\section*{Sinai diffusion of a dislocation kink and the Golosov--Kesten law}

\subsection*{Premises}

A kink is the step at which a dislocation line passes from one valley of the lattice (Peierls) potential to the next. We model a single kink on an infinitely long dislocation in a SiGe solid solution. Its position along the line is $x$, it starts at $x=0$, and no other kinks are created or met. The lengths $a$, $b$, $h$, the energy $E_b$ and the diffusion coefficient $D$ introduced below are assumed parameters of this model.

\textbf{Energy landscape.} When the kink advances by one period $a$, a segment of the line moves across the valley spacing $h$. Let the dislocation core thereby leave one atomic site and take up another. Each site holds a Ge atom with probability $c$, independently of the others, and the atoms do not move. A Ge atom in the core lowers the energy by $E_b$. A resolved shear stress $\tau\ge 0$ does the work $\tau bha$, where $b$ is the length of the Burgers vector. One step therefore changes the energy by
\begin{equation}
\Delta U=E_b\,(m-m')-\tau bha ,
\end{equation}
where $m$ and $m'$ are the Ge occupations, 0 or 1, of the old and the new site. Each occupation has variance $c(1-c)$, so $\Delta U$ has mean $-\tau bha$ and variance $2c(1-c)E_b^2$.

The energy $U(x)$ is a sum of independent steps, that is, a random walk as a function of position. We work on lengths large compared with $a$ and take its continuum limit: at temperature $T$, the reduced potential $u=U/k_BT$ is a Brownian motion in $x$ with $u(0)=0$. Its increments are independent and Gaussian, with
\begin{equation}
\langle u(x)-u(x')\rangle=-f\,(x-x'),\qquad
\mathrm{Var}\,[u(x)-u(x')]=\sigma^2|x-x'| ,
\label{eq:increments}
\end{equation}
\begin{equation}
\sigma^2=\frac{2c(1-c)E_b^2}{a\,(k_BT)^2},\qquad
f=\frac{\tau bh}{k_BT},\qquad
\mu\equiv\frac{2f}{\sigma^2}.
\label{eq:parameters}
\end{equation}
Both $\sigma^2$ and $f$ are inverse lengths, and the pure number $\mu$ compares drive with disorder. Angle brackets denote the average over Ge arrangements and, for the kink position, over thermal noise as well.

\textbf{Motion.} The kink is overdamped, with constant mobility $D/k_BT$. In a given landscape its probability density $\rho(x,t)$ obeys the Smoluchowski equation
\begin{equation}
\partial_t\rho=D\,\partial_x\!\left[e^{-u}\,\partial_x\!\left(e^{u}\rho\right)\right].
\label{eq:smoluchowski}
\end{equation}
For constant $u$ this is free diffusion, with $\langle x^2\rangle=2Dt$.

\subsection*{The time needed to cross a barrier}

Passage problems are governed by the adjoint of the operator in \eqref{eq:smoluchowski}. Take an interval $x_L<x<x_R$. The probability $\Pi(x)$ of reaching $x_R$ before $x_L$ solves $(e^{-u}\Pi')'=0$ with $\Pi(x_L)=0$ and $\Pi(x_R)=1$, so that
\begin{equation}
\Pi(x)=\frac{\int_{x_L}^{x}e^{u(y)}\,dy}{\int_{x_L}^{x_R}e^{u(y)}\,dy}.
\label{eq:splitting}
\end{equation}
The mean time $\theta(x)$ to reach $x_R$, with a reflecting wall at $x_L$, solves $De^{u}(e^{-u}\theta')'=-1$ with $\theta'(x_L)=0$ and $\theta(x_R)=0$. Two integrations give
\begin{equation}
\theta(x)=\frac1D\int_x^{x_R}dy\int_{x_L}^{y}dz\;e^{u(y)-u(z)} .
\label{eq:passage}
\end{equation}

For an observation time $t$, define
\begin{equation}
t_0=\frac{1}{D\sigma^4},\qquad
\Gamma=\ln\frac{t}{t_0},\qquad
X=\frac{\sigma^2x}{\Gamma^2},\qquad
w(X)=\frac{u(x)}{\Gamma}.
\label{eq:scaling}
\end{equation}
By \eqref{eq:increments}, $w$ has variance $|X|$ and mean slope $-\mu\Gamma/2$. We first set $\tau=0$. Then $w$ is a standard Brownian motion whose statistics do not depend on $t$, and \eqref{eq:passage} becomes
\begin{equation}
\frac{\theta}{t_0}=\Gamma^4\int dY\int dZ\;e^{\Gamma[w(Y)-w(Z)]} .
\end{equation}
As $\Gamma\to\infty$, Laplace's method lets the largest exponent decide the integral. If $W$ is the largest rise $w(Y)-w(Z)$ in the domain of integration, then
\begin{equation}
\frac{\ln(\theta/t_0)}{\Gamma}\to W .
\label{eq:arrhenius}
\end{equation}
This is the Arrhenius law: to leading order in the exponent, a barrier of height $H=\Gamma W$ in units of $k_BT$ costs the time $t_0e^{H}$. Since $t=t_0e^{\Gamma}$, the ratio $\theta/t$ tends to zero for $W<1$ and to infinity for $W>1$.

\subsection*{Where the kink is at time $t$}

Call a point a \emph{main minimum} if, on each side, $w$ rises by 1 above it before falling below it. Define a \emph{main maximum} in the same way for $-w$. Main minima and maxima alternate and cut the line into \emph{slopes}. Each slope has a top and a foot, its height exceeds 1, and every reversal within it is smaller than 1.

Consider the slope that contains the origin. Its top is higher than every point between the origin and its foot. By \eqref{eq:splitting} and Laplace's method, the probability that the kink first reaches the main minimum beyond the top therefore tends to zero. The barriers on the way down have $W<1$, so the kink reaches the foot in a time short compared with $t$. Leaving the valley around the foot requires $W>1$ and takes a time long compared with $t$. Within that valley the Boltzmann weight $e^{-\Gamma w}$ concentrates at the lowest point.

Sinai's localisation theorem, in Brox's form for a Brownian potential without drift, turns these estimates into a statement in probability: as $\Gamma\to\infty$, the distance in $X$ between the kink and the foot of the slope containing the origin tends to zero. The limiting density $q(X)$ of the kink position is thus the density of that foot over all Ge arrangements.

\subsection*{The length of a slope}

To find the main extrema, scan $w$ from left to right in stages. In an upward stage we record the running maximum and stop when $w$ has fallen 1 below it. In the following downward stage we record the running minimum and stop when $w$ has risen 1 above it, and so on. The last record of each stage is a main extremum. Each stage thus consists of a part $A$, from its start to the extremum, and a part $B$, from the extremum to its end.

Divide an upward stage into trials. A trial starts at the current record, and $y$ denotes the height measured from there. It succeeds if $y$ reaches a small value $\epsilon$, and the next trial then begins. It fails if $y$ first reaches $-1$, which ends the stage. By the strong Markov property of Brownian motion, different trials and different stages are independent.

Let $g_+(y)$ be the average of $e^{-p\lambda}$, with $p>0$ and $\lambda$ the distance in $X$ still needed to end the trial, where failures are counted as zero. Define $g_-(y)$ likewise, with successes counted as zero. Over a distance $dX$ the height gains the variance $dX$ and the weight gains the factor $1-p\,dX$. Expanding $g_\pm$ to second order in $y$ gives
\begin{equation}
\tfrac12\,g_\pm''=p\,g_\pm ,
\end{equation}
with $g_+(\epsilon)=g_-(-1)=1$ and $g_+(-1)=g_-(\epsilon)=0$. With $s=\sqrt{2p}$ the solutions are
\begin{equation}
g_+(y)=\frac{\sinh[s(1+y)]}{\sinh[s(1+\epsilon)]},\qquad
g_-(y)=\frac{\sinh[s(\epsilon-y)]}{\sinh[s(1+\epsilon)]} .
\end{equation}
The limit $p\to0$ of $g_-(0)$ is the failure probability, $r=\epsilon/(1+\epsilon)$. To first order in $\epsilon$,
\begin{equation}
1-g_+(0)=\epsilon s\coth s,\qquad g_-(0)=\frac{\epsilon s}{\sinh s}.
\end{equation}

As $\epsilon\to0$, part $A$ is the run of $j=0,1,2,\dots$ successes, and part $B$ is the single failed trial. Their lengths $\ell_A$ and $\ell_B$ are independent, because the course of the failed trial does not depend on the trials before it. Summing over $j$ for $A$, and conditioning on failure for $B$, we obtain
\begin{equation}
\langle e^{-p\ell_A}\rangle=\lim_{\epsilon\to0}\frac{r}{1-g_+(0)}=\frac{\tanh s}{s},\qquad
\langle e^{-p\ell_B}\rangle=\lim_{\epsilon\to0}\frac{g_-(0)}{r}=\frac{s}{\sinh s}.
\end{equation}
Downward stages have the same statistics, by the symmetry $w\to-w$. A slope is part $B$ of one stage followed by part $A$ of the next. Different slopes are therefore independent, and the transform of the slope length $\ell$ is the product
\begin{equation}
\langle e^{-p\ell}\rangle=\frac{1}{\cosh\sqrt{2p}}
=1-p+\frac56\,p^2-\frac{61}{90}\,p^3+\dots
\label{eq:slope}
\end{equation}
The linear term shows that $\langle\ell\rangle=1$.

\subsection*{The Golosov--Kesten law}

The increments of $w$ are stationary, so the origin has no special place among the slopes. Main extrema occur with density $1/\langle\ell\rangle=1$, and half of them are minima. A main minimum at $X$ is the foot we seek if the adjoining slope that points towards the origin is longer than $|X|$. Hence
\begin{equation}
q(X)=\tfrac12\,\mathrm{Prob}\,(\ell>|X|).
\end{equation}
Integration by parts and \eqref{eq:slope} give its Laplace transform on the positive half-line:
\begin{equation}
\hat q(p)=\int_0^\infty e^{-pX}q(X)\,dX
=\frac{1}{2p}\left(1-\frac{1}{\cosh\sqrt{2p}}\right).
\label{eq:transform}
\end{equation}

The function $\cosh\sqrt{2p}$ is a power series in $p$, so $\hat q$ has no branch cut, and it is regular at $p=0$. Its singularities are simple poles at
\begin{equation}
p_n=-\frac{\kappa_n^2}{2},\qquad \kappa_n=\frac{(2n+1)\pi}{2},\qquad n=0,1,2,\dots
\end{equation}
At these points the derivative of $\cosh\sqrt{2p}$ is $\sin\kappa_n/\kappa_n=(-1)^n/\kappa_n$. The residue of $\hat q$ is therefore $-(-1)^n\kappa_n/(2p_n)=(-1)^n/\kappa_n$. On large arcs passing between the poles $\hat q$ decays as $1/|p|$, so the inversion contour can be closed to the left. Summing the residues of $e^{p|X|}\hat q(p)$ yields the Golosov--Kesten law:
\begin{equation}
q(X)=\frac{2}{\pi}\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}
\exp\!\left[-\frac{(2n+1)^2\pi^2}{8}\,|X|\right],\qquad
X=\frac{\sigma^2x}{\ln^2(t/t_0)} .
\label{eq:kesten}
\end{equation}
At large $|X|$ the term $n=0$ dominates, so the tails are exponential.

The moments follow by inserting the series \eqref{eq:slope} into \eqref{eq:transform}:
\begin{equation}
\hat q(p)=\frac12-\frac{5}{12}\,p+\frac{61}{180}\,p^2-\dots
\end{equation}
Since $q$ is even, its norm is $2\hat q(0)=1$. Likewise $\langle|X|\rangle=-2\hat q'(0)=5/6$ and $\langle X^2\rangle=2\hat q''(0)=61/45$. In physical units the moments of the limit law are
\begin{equation}
\langle|x|\rangle=\frac56\,\frac{\ln^2(t/t_0)}{\sigma^2},\qquad
\langle x^2\rangle=\frac{61}{45}\,\frac{\ln^4(t/t_0)}{\sigma^4}.
\label{eq:moments}
\end{equation}
These results rest on a frozen Brownian potential, overdamped motion, zero stress and the limit $\Gamma\to\infty$. The coefficient $D$ enters through $t_0$, inside the logarithm, while the disorder sets the length scale $1/\sigma^2$.

A flat top of height $1/2$ and exponential tails, straight on the logarithmic scale of the figure, mark the limiting density \eqref{eq:kesten} of the kink position at zero stress. The term $n=0$ alone follows $q(X)$ closely except near the origin. A Gaussian with the same variance $\langle X^2\rangle$ is lower at the centre and falls off much faster far from it.

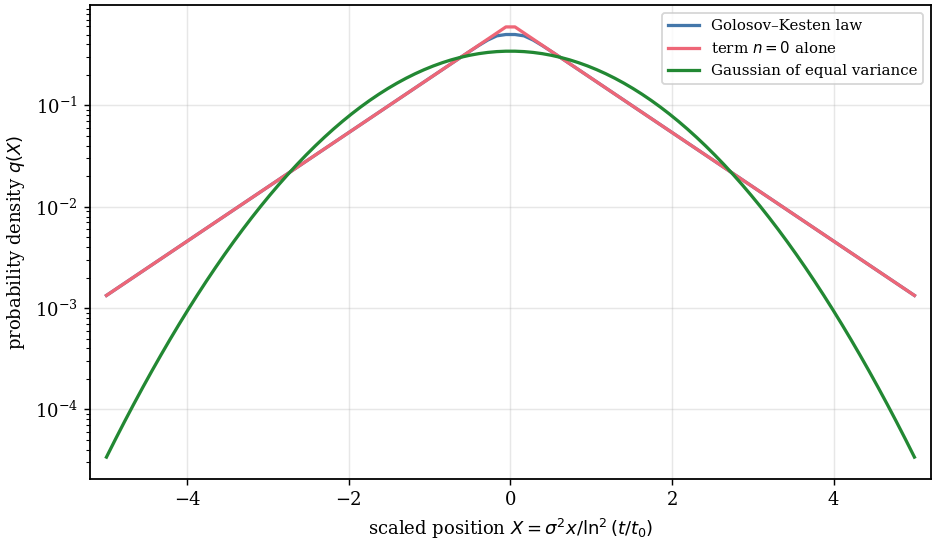

\subsection*{Motion under stress}

For $\tau>0$ the mean slope $-\mu\Gamma/2$ of the scaled potential grows in magnitude with time. We now take $\mu\Gamma\gg1$, so that the landscape descends to the right and the kink is delayed by isolated barriers.

To count them, start a new trial whenever $u$ first reaches a level $\epsilon$ below the start of the previous one. Let $R(y)$ be the probability that $u$, now at height $y$ above the start of the trial, reaches $H$ before $-\epsilon$. The same expansion as before, with drift $-f$ and $p=0$, gives
\begin{equation}
\frac{\sigma^2}{2}R''-fR'=0,\qquad
R(y)=\frac{e^{\mu y}-e^{-\mu\epsilon}}{e^{\mu H}-e^{-\mu\epsilon}} .
\end{equation}
To first order in $\epsilon$, $R(0)=\mu\epsilon/(e^{\mu H}-1)$. Over a long distance $x$ the running minimum falls by $fx$, by the law of large numbers, so there are $fx/\epsilon$ independent trials. The number of barriers higher than $H$ per unit length is thus
\begin{equation}
N(H)=\frac{f\mu}{e^{\mu H}-1}\simeq f\mu\,e^{-\mu H}\qquad(\mu H\gg1).
\end{equation}

The highest barrier $H_*$ met within the distance $x$ is fixed by $xN(H_*)\simeq1$, which gives $e^{H_*}\simeq(f\mu x)^{1/\mu}$. By \eqref{eq:arrhenius} it delays the kink by $t_0e^{H_*}$. For $0<\mu<1$ the summed delay of the lower barriers is dominated by the upper end of the integral
\begin{equation}
x\int^{H_*}t_0e^{H}\left(-\frac{dN}{dH}\right)dH\simeq\frac{\mu}{1-\mu}\,t_0e^{H_*}.
\end{equation}
This is a constant multiple of the longest delay, so $\ln(t/t_0)\simeq H_*$. Solving for $x$ gives
\begin{equation}
\sigma^2x\sim\left(\frac{t}{t_0}\right)^{\mu},\qquad \mu=\frac{2f}{\sigma^2}<1,
\label{eq:creep}
\end{equation}
where $\sim$ means that the ratio of the logarithms of the two sides tends to 1.

For $\mu>1$, average \eqref{eq:passage} over the disorder, with start at 0, $x_R=L$ and $x_L\to-\infty$. The Gaussian increments \eqref{eq:increments} give $\langle e^{u(y)-u(z)}\rangle=e^{-(f-\sigma^2/2)(y-z)}$ for $y>z$, and hence
\begin{equation}
\langle\theta\rangle=\frac{L}{D\,(f-\sigma^2/2)},\qquad
v=\frac{L}{\langle\theta\rangle}=Df\left(1-\frac1\mu\right).
\end{equation}
The passage times over successive equal intervals form a stationary ergodic sequence, so by the ergodic theorem $v$ is the long-time velocity. For $\mu\le1$ the average diverges and the velocity is zero. By \eqref{eq:parameters}, $\mu=\tau/\tau_c$, with the threshold stress for steady drift
\begin{equation}
\tau_c=\frac{c(1-c)E_b^2}{abh\,k_BT}.
\label{eq:threshold}
\end{equation}

\subsection*{Numerical illustration}

Take a Ge fraction $c$ = 0.3 and a temperature $T$ = 800 K. Assume $E_b$ = 50 meV, $a$ = 0.4 nm, $b$ = 0.4 nm, $h$ = 0.3 nm and $D$ = 1 $\mu$m$^2$/s. The results below belong to the model with these assumed values.

Equations \eqref{eq:parameters} and \eqref{eq:scaling} give $1/\sigma^2$ = 1.81 nm and $t_0$ = 3.28 $\mu$s. For zero stress, the table evaluates the limit law \eqref{eq:moments} at three finite times. It also lists the barrier $\Gamma k_BT$ that can be crossed in each time and the spread without disorder.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ (s) & $\Gamma$ & $\Gamma k_BT$ (eV) & $\sqrt{\langle x^2\rangle}$ ($\mu$m) & $\sqrt{2Dt}$ ($\mu$m)\\
\hline
1 & 12.6 & 0.871 & 0.336 & 1.41 \\
60 & 16.7 & 1.15 & 0.589 & 11.0 \\
3600 & 20.8 & 1.44 & 0.913 & 84.9 \\
\hline
\end{tabular}
\end{center}

From the first row to the last, the free spread grows by a factor of 60 and the spread in the random alloy by a factor of 2.72.

The threshold \eqref{eq:threshold} is $\tau_c$ = 25.4 MPa. An applied stress of 10 MPa lies below it and gives $\mu$ = 0.393. The long-time velocity of the kink is then zero, and the power law \eqref{eq:creep} corresponds to a factor of 2.47 in distance for each tenfold increase in time.